# Folded acoustic phonons in a two-layer stack: office hours

**Student:** A Mo/Si mirror is a pile of different solids. Which assumptions turn it into a problem with one wave vector?

**Lecturer:** These premises:

- The stack is infinite and periodic. Layer $j=1,2$ has thickness $d_j$, density $\rho_j$ and elastic constant $C_j$, and the period is $d=d_1+d_2$.
- Each layer is a lossless, linear elastic continuum.
- The motion is longitudinal and along the stack normal $z$, with displacement $u(z)e^{-i\omega t}$ and normal stress $\sigma=C_j\,u'$.
- The layers are bonded, so $u$ and $\sigma$ are continuous at each interface.

Define $v_j=\sqrt{C_j/\rho_j}$, the transit time $t_j=d_j/v_j$, the impedance $\eta_j=\rho_jv_j$ and the ratio $Z=\eta_1/\eta_2$.

## One layer

**Student:** Two interfaces per period give four matching conditions. Must I solve for four amplitudes?

**Lecturer:** No. Carry the continuous quantities themselves through the layers. For $\omega\neq0$ let $s=\sigma/\omega$. Newton's law $-\rho_j\omega^2u=\sigma'$ and $\sigma=C_ju'$ become

$$u'=\frac{\omega}{C_j}\,s,\qquad s'=-\rho_j\omega\,u .$$

With the phase $\theta=\omega z/v_j$ as variable, and $C_j=\eta_jv_j$, this reads

$$\frac{du}{d\theta}=\frac{s}{\eta_j},\qquad \frac{ds}{d\theta}=-\eta_j u .$$

Hence $d^2u/d\theta^2=-u$. Fitting the solution to the values of $u$ and $s$ at the layer's left face gives, across the full layer,

$$\begin{pmatrix}u\\ s\end{pmatrix}_{\rm right}=M_j\begin{pmatrix}u\\ s\end{pmatrix}_{\rm left},\qquad
M_j=\begin{pmatrix}\cos\omega t_j&\eta_j^{-1}\sin\omega t_j\\-\eta_j\sin\omega t_j&\cos\omega t_j\end{pmatrix}.$$

Its determinant is $\cos^2\omega t_j+\sin^2\omega t_j=1$.

## One period

**Student:** Where does the wave vector enter, if each layer has its own wavelength?

**Lecturer:** Through Bloch's theorem, which holds because the stack is periodic. Since $u$ and $s$ are continuous, one period starting with layer 1 multiplies the state by $M=M_2M_1$. A Bloch wave therefore satisfies

$$M\begin{pmatrix}u\\ s\end{pmatrix}=e^{iqd}\begin{pmatrix}u\\ s\end{pmatrix}.$$

Because $\det M=1$, the other eigenvalue is $e^{-iqd}$. The eigenvalues sum to the trace, so $2\cos qd=\operatorname{tr}M$. The diagonal elements are

$$M_{11}=\cos\omega t_1\cos\omega t_2-Z\sin\omega t_1\sin\omega t_2,$$
$$M_{22}=\cos\omega t_1\cos\omega t_2-Z^{-1}\sin\omega t_1\sin\omega t_2 .$$

Half their sum gives the Rytov dispersion:

$$\boxed{\cos qd=\cos\omega t_1\cos\omega t_2-\tfrac12\left(Z+\tfrac1Z\right)\sin\omega t_1\sin\omega t_2}$$

**Student:** You showed that a Bloch wave obeys this. Does every solution give a Bloch wave?

**Lecturer:** Yes. If the equation holds, $e^{iqd}$ is a root of $\lambda^2-\lambda\operatorname{tr}M+1=0$, the characteristic equation of $M$, so an eigenvector exists. Where the right side exceeds 1 in magnitude, no real $q$ solves the equation, and that frequency lies in a gap.

## Long waves

**Student:** For long waves I would average the travel time and take $d/(t_1+t_2)$ as the velocity.

**Lecturer:** Expand first. For $\omega\to0$ and $q\to0$ the dispersion becomes

$$1-\frac{(qd)^2}{2}+O(q^4)=1-\frac{\omega^2}{2}\left[t_1^2+t_2^2+\left(Z+\tfrac1Z\right)t_1t_2\right]+O(\omega^4).$$

So $\omega=v|q|$ to leading order, with

$$v=\frac{d}{\sqrt{t_1^2+t_2^2+(Z+1/Z)\,t_1t_2}} .$$

Since $Z+1/Z\ge2$, this velocity is at most $v_0=d/(t_1+t_2)$, with equality when $Z=1$.

**Student:** Why should impedance matter when the wave is too long to resolve a layer?

**Lecturer:** The bracket factorises:

$$(\eta_1t_1+\eta_2t_2)\left(\frac{t_1}{\eta_1}+\frac{t_2}{\eta_2}\right)=(\rho_1d_1+\rho_2d_2)\left(\frac{d_1}{C_1}+\frac{d_2}{C_2}\right).$$

The long wave responds to the total mass and the total compliance of a period. Their product is not fixed by the transit times alone.

## Folded branches and doublets

**Student:** Then the folded branches should be the line $\omega=v|q|$ shifted by multiples of $2\pi/d$.

**Lecturer:** Test that against the dispersion. Let $T=t_1+t_2$ and $\kappa=\tfrac12(Z+1/Z)-1=(Z-1)^2/(2Z)\ge0$. The addition theorem for the cosine gives

$$\cos qd=\cos\omega T-\kappa\sin\omega t_1\sin\omega t_2 .$$

For matched impedances $\kappa=0$, and the solutions are

$$\omega=v_0\left|\frac{2\pi m}{d}\pm q\right|,\qquad m=0,1,2,\dots$$

For $m\ge1$ and $0<qd<\pi$ these are doublets around $2\pi m v_0/d$.

**Student:** With $\kappa=0$ you have $v=v_0$, so that cannot decide between the two velocities.

**Lecturer:** Then take $\kappa>0$ and look at $\omega T=n\pi$ with integer $n\ge1$. There $\sin\omega t_2=-(-1)^n\sin\omega t_1$, and the right side equals

$$(-1)^n\left[1+\kappa\sin^2\frac{n\pi t_1}{T}\right].$$

Its magnitude is at least 1, whereas $|\cos qd|<1$ for $0<qd<\pi$. At $\omega=0$ the right side is 1. Its sign thus alternates between successive points $\omega T=n\pi$, and by continuity each interval between them contains a root.

**Student:** One root, or three?

**Lecturer:** One. For real $q$ the equation $-(Cu')'=\omega^2\rho u$ with Bloch boundary conditions is a self-adjoint eigenvalue problem with positive $C$ and $\rho$. Every $\omega^2$ is therefore real and nonnegative, so the dispersion has no complex roots $\omega$. Now hold $t_1$, $t_2$ and $q$ fixed and raise $\kappa$ from zero. By Hurwitz's theorem the roots, counted with multiplicity, move continuously. They cannot leave the real axis or reach a point $\omega T=n\pi$, so each interval keeps the single root it had at $\kappa=0$.

Doublet $m$ therefore has its lower line in $(2m-1)\pi<\omega T<2m\pi$ and its upper line in $2m\pi<\omega T<(2m+1)\pi$. It straddles $2\pi m v_0/d$ at any impedance ratio.

**Student:** How far does a line move from its matched position?

**Lecturer:** Write $\theta_0=2\pi m\pm qd$ and expand $\cos\omega T$ about $\theta_0$, where $\cos\theta_0=\cos qd$. At fixed $q$ with $0<qd<\pi$,

$$\omega T=\theta_0-\kappa\,\frac{\sin(\theta_0t_1/T)\,\sin(\theta_0t_2/T)}{\sin\theta_0}+O(\kappa^2).$$

So for $\kappa\to0$ the doublets approach $v_0|2\pi m/d\pm q|$. At finite $\kappa$ the lines are the roots of the boxed equation.

## A Mo/Si mirror in picosecond ultrasonics

**Student:** Which $q$ does a probe pulse select?

**Lecturer:** Treat the mirror as optically homogeneous, with an assumed real index $n=$ 3, and neglect the change of optical frequency. Backscattering at normal incidence with vacuum wavelength $\lambda$ then transfers the wave number $q=4\pi n/\lambda$. A Bloch wave contains the wave numbers $q+2\pi p/d$ with integer $p$, so this transfer can couple to every folded branch at that $q$.

Take $\lambda=$ 800 nm, a Mo thickness $d_1=$ 3 nm and a Si thickness $d_2=$ 4 nm. Model both layers as cubic crystals with [001] along the normal, so that $C_j=C_{11}$. The bulk values are 463.7 GPa for bcc Mo at room temperature (compiled by Blaschke) and 165.64 GPa for diamond Si (compiled by Oses 2018, temperature not stated). The densities are assumed: $\rho_1=$ 10000 kg/m³ and $\rho_2=$ 2300 kg/m³.

| Model quantity | Value |
|---|---|
| $v_1$, $v_2$ | 6810 m/s, 8490 m/s |
| $t_1$, $t_2$ | 0.441 ps, 0.471 ps |
| $Z$ | 3.49 |
| $v$, $v_0$ | 6390 m/s, 7680 m/s |
| $qd$ | 0.330 |

For $m=1$, solving the boxed equation in the two intervals beside $\omega T=2\pi$ gives the frequencies $f=\omega/2\pi$:

| | Lower line (THz) | Upper line (THz) |
|---|---|---|
| Rytov dispersion | 1.045 | 1.149 |
| $v_0(2\pi/d\mp q)/2\pi$ | 1.039 | 1.154 |
| $v(2\pi/d\mp q)/2\pi$ | 0.8649 | 0.9607 |

**Student:** Both estimates from my shifted long-wave line fall below even the lower Rytov line.

**Lecturer:** And both estimates with $v_0$ lie within 1 percent of their Rytov lines. In this model, $v$ gives the slope of the lowest branch at $q\to0$, while $v_0$ locates the first folded doublet.

The plot below shows the three lowest Rytov branches against $qd$ for layers of 3 nm Mo and 4 nm Si, with the doublet centres $v_0/d$ and $v/d$ that the two velocities predict for $m=1$. The two folded lines straddle $v_0/d$, with a narrow gap between them at small $qd$, and both stay above $v/d$ over the plotted range.

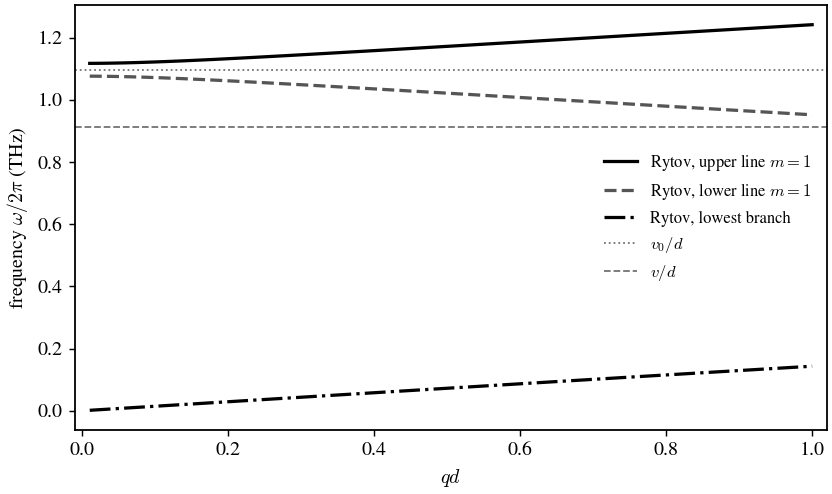

